\section*{Comparing NaCl and CsCl structures: why at equal repulsion?}

\textbf{Question.} I have a nearest-neighbour tight-binding model of a p--d bonded compound AB, with total energy $E=E_{\rm rep}+E_{\rm bond}$. To decide between the NaCl and CsCl structures I was told to compare bond energies alone, at volumes chosen so that the two repulsive energies are equal. But each structure relaxes to its own volume, where the repulsions differ. Why may I drop them? And what has this to do with the second moment? A model small enough to check by hand would help.

\bigskip
\textbf{Answer.} The repulsion drops out because a structure near its energy minimum changes its energy only to second order when you shift its volume. One condition belongs to the recipe: the common repulsion must be the equilibrium value of one of the structures, or differ from it by no more than first order in the structural difference.

\subsection*{The general statement}

Take energies per formula unit. Let $E_{\rm rep}$ vary strictly monotonically with volume in each structure, so that $x=E_{\rm rep}$ can label the volume. Then
\begin{equation}
E_s(x)=x+B_s(x),\qquad s=1,2,
\end{equation}
where $B_s$ is the bond energy. Let $E_s$ have its lowest value at $x_s$, and write $\Delta E=E_2(x_2)-E_1(x_1)$. At a common $x$ the repulsion cancels:
\begin{equation}
G(x)\equiv B_2(x)-B_1(x)=E_2(x)-E_1(x).
\end{equation}
Since $E_2(x_1)\ge E_2(x_2)$ and $E_1(x_2)\ge E_1(x_1)$,
\begin{equation}
G(x_2)\le \Delta E\le G(x_1).
\end{equation}
So the two possible preparations bracket the true difference.

For the order of the error, let $B_2=B_1+\lambda b+O(\lambda^2)$ with smooth functions and $E_1''(x_1)>0$. The minimum moves by $x_2-x_1=-\lambda b'(x_1)/E_1''(x_1)+O(\lambda^2)$, and expanding $E_2$ about $x_2$ gives
\begin{equation}
G(x_1)=\Delta E+\frac{\lambda^2\,b'(x_1)^2}{2E_1''(x_1)}+O(\lambda^3).
\end{equation}
That is the theorem: $\Delta E$ equals the bond-energy difference at equal repulsion, to first order in $\lambda$.

\subsection*{The smallest p--d model}

Take one A atom with five d orbitals at energy $+\delta$, and its $z$ nearest B neighbours, each with one p orbital at $-\delta$ pointing at A. Keep only the $\sigma$ hopping $V(R)$. The neighbours form an octahedron of six for NaCl and a cube of eight for CsCl. This cluster represents the first coordination shell, not the full crystal bands.

For a bond direction $(l,m,k)$ the couplings to the d orbitals are $V$ times
\begin{equation}
\tfrac12(3k^2-1),\quad \tfrac{\sqrt3}{2}(l^2-m^2),\quad \sqrt3\,lm,\quad \sqrt3\,mk,\quad \sqrt3\,kl .
\end{equation}
Collect them in a $5\times z$ matrix $T$. Summing over neighbours gives
\begin{equation}
TT^{\dagger}=\begin{cases}
V^2\,{\rm diag}(3,3,0,0,0) & \text{octahedron},\\[2pt]
V^2\,{\rm diag}(0,0,\tfrac83,\tfrac83,\tfrac83) & \text{cube}.
\end{cases}
\end{equation}
Thus $n=2$ d orbitals bond in the octahedron and $n=3$ in the cube. The trace
\begin{equation}
\mu={\rm Tr}\,TT^\dagger=zV^2
\end{equation}
is the second moment of the d density of states about the d level, summed over the five orbitals for one spin. Each bonding d orbital has squared coupling $\mu/n$ to one combination of p orbitals, which gives levels $\pm\sqrt{\delta^2+\mu/n}$.

Fill the cluster with $2z$ electrons, so that the p orbitals are full and the d shell is empty before coupling. Measured from that uncoupled state, with fixed on-site levels,
\begin{equation}
B_n(\mu)=-2n\left(\sqrt{\delta^2+\mu/n}-\delta\right).
\end{equation}

Now let the pair repulsion be $\phi(R)=V(R)^2/W$, with the same energy $W>\delta$ in both structures. Each A atom has $z$ bonds, so $E_{\rm rep}=zV^2/W=\mu/W$. \emph{Equal repulsion is therefore equal second moment.}

\subsection*{Closed solution}

The total energy is $E_n(\mu)=\mu/W+B_n(\mu)$, with
\begin{equation}
\frac{dE_n}{d\mu}=\frac1W-\frac{1}{\sqrt{\delta^2+\mu/n}} .
\end{equation}
This derivative increases with $\mu$, so its zero is the one minimum:
\begin{equation}
\mu_n=n(W^2-\delta^2),\qquad E_n(\mu_n)=-\,n\,\frac{(W-\delta)^2}{W}.
\end{equation}
The relaxed difference, CsCl minus NaCl, is
\begin{equation}
\Delta E=-\frac{(W-\delta)^2}{W}.
\end{equation}
The theorem's estimate, prepared at the NaCl equilibrium $\mu_2$, is
\begin{equation}
G(\mu_2)=2\left[2(W-\delta)-3\left(\sqrt{\frac{2W^2+\delta^2}{3}}-\delta\right)\right],
\end{equation}
and prepared at the CsCl equilibrium $\mu_3$ it is
\begin{equation}
G(\mu_3)=2\left[2\left(\sqrt{\frac{3W^2-\delta^2}{2}}-\delta\right)-3(W-\delta)\right].
\end{equation}

With assumed parameters $\delta=1$ eV and $W=3$ eV, the model gives:

\begin{center}
\begin{tabular}{lc}
Quantity (CsCl minus NaCl) & Energy per A atom (eV)\\
\hline
Relaxed total-energy difference $\Delta E$ & $-1.33$\\
Bond energies at $\mu=\mu_2$ & $-1.10$\\
Bond energies at $\mu=\mu_3$ & $-1.58$\\
Bond energies at equal $R$ (NaCl equilibrium) & $-3.09$
\end{tabular}
\end{center}

The two estimates bracket $\Delta E$, as the inequality requires. All rows favour the cube, which is a result for this $\sigma$-only cluster and filling. The last row shows what goes wrong without the preparation: at equal bond length the cube has two more repulsive pairs, costing $1.78$ eV, and the bond energies alone omit that cost.

Each energy curve is flat around its own minimum, so moving either structure to the other's equilibrium repulsion costs little compared with the gap between the curves. The curves show the total energies $E_n$ against the repulsive energy $\mu/W$, for $\delta=1$ eV and $W=3$ eV. Their vertical separation at a common repulsion is the bond-energy difference $G$, whose size is below $|\Delta E|$ at the NaCl minimum and above it at the CsCl minimum.

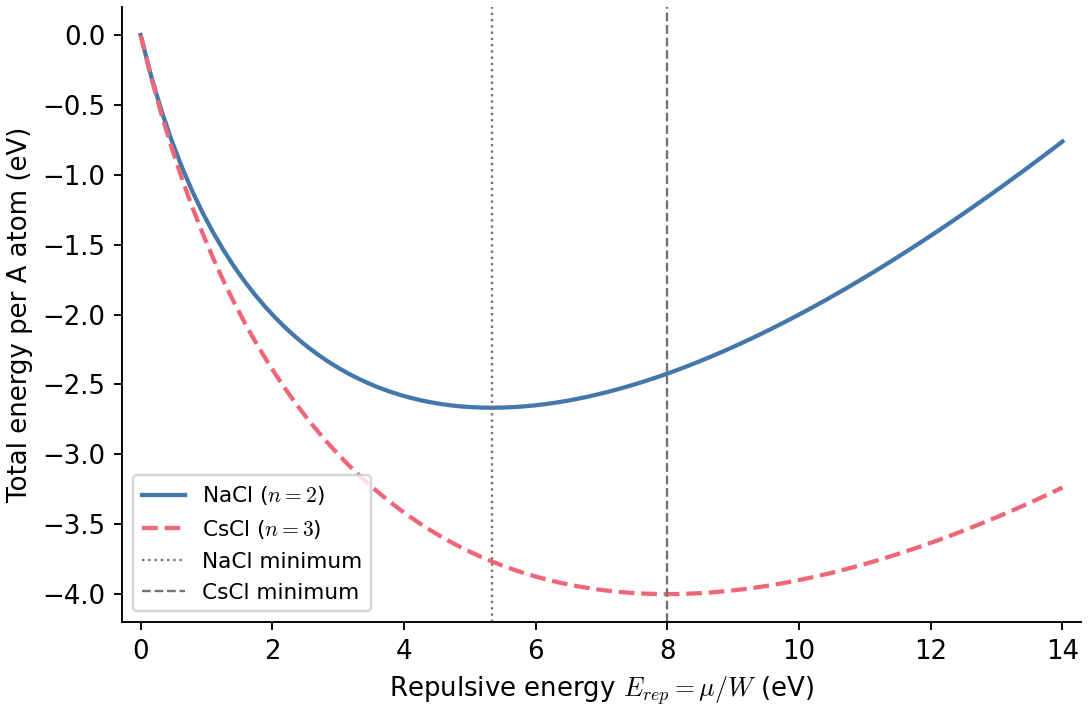

\subsection*{Check of ``first order''}

Going from $n=2$ to $n=3$ is a large step. To see the order, treat $n$ as a continuous parameter in $B_n$ and compare $n+\nu$ with $n$. The relaxed difference is exactly $-\nu(W-\delta)^2/W$, while the estimate at $\mu_n$ expands as
\begin{equation}
B_{n+\nu}(\mu_n)-B_n(\mu_n)=-\nu\frac{(W-\delta)^2}{W}+\nu^2\frac{(W^2-\delta^2)^2}{4nW^3}+O(\nu^3).
\end{equation}
The linear terms agree, and the quadratic term is the general error $\lambda^2b'^2/(2E_1'')$ evaluated for this model with $\lambda=\nu$. For $n=2$, $\nu=1$ it is $0.296$ eV; the full error $G(\mu_2)-\Delta E$ is $0.234$ eV, the rest coming from higher orders.

\subsection*{Which volumes are these?}

Equal second moment means $V(R_{\rm NaCl})^2/V(R_{\rm CsCl})^2=\tfrac43$. For $V\propto R^{-q}$,
\begin{equation}
\frac{R_{\rm CsCl}}{R_{\rm NaCl}}=\left(\frac43\right)^{1/(2q)} .
\end{equation}
The volumes per formula unit are $2R^3$ for NaCl and $8R^3/(3\sqrt3)$ for CsCl, so
\begin{equation}
\frac{\Omega_{\rm CsCl}}{\Omega_{\rm NaCl}}=\frac{4}{3\sqrt3}\left(\frac43\right)^{3/(2q)} .
\end{equation}
With an assumed $q=3.5$, the CsCl bonds must be set longer by a factor $1.042$, and the volume ratio is $0.871$. Put the NaCl structure at its equilibrium volume, the CsCl structure at this multiple of it, and subtract the bond energies.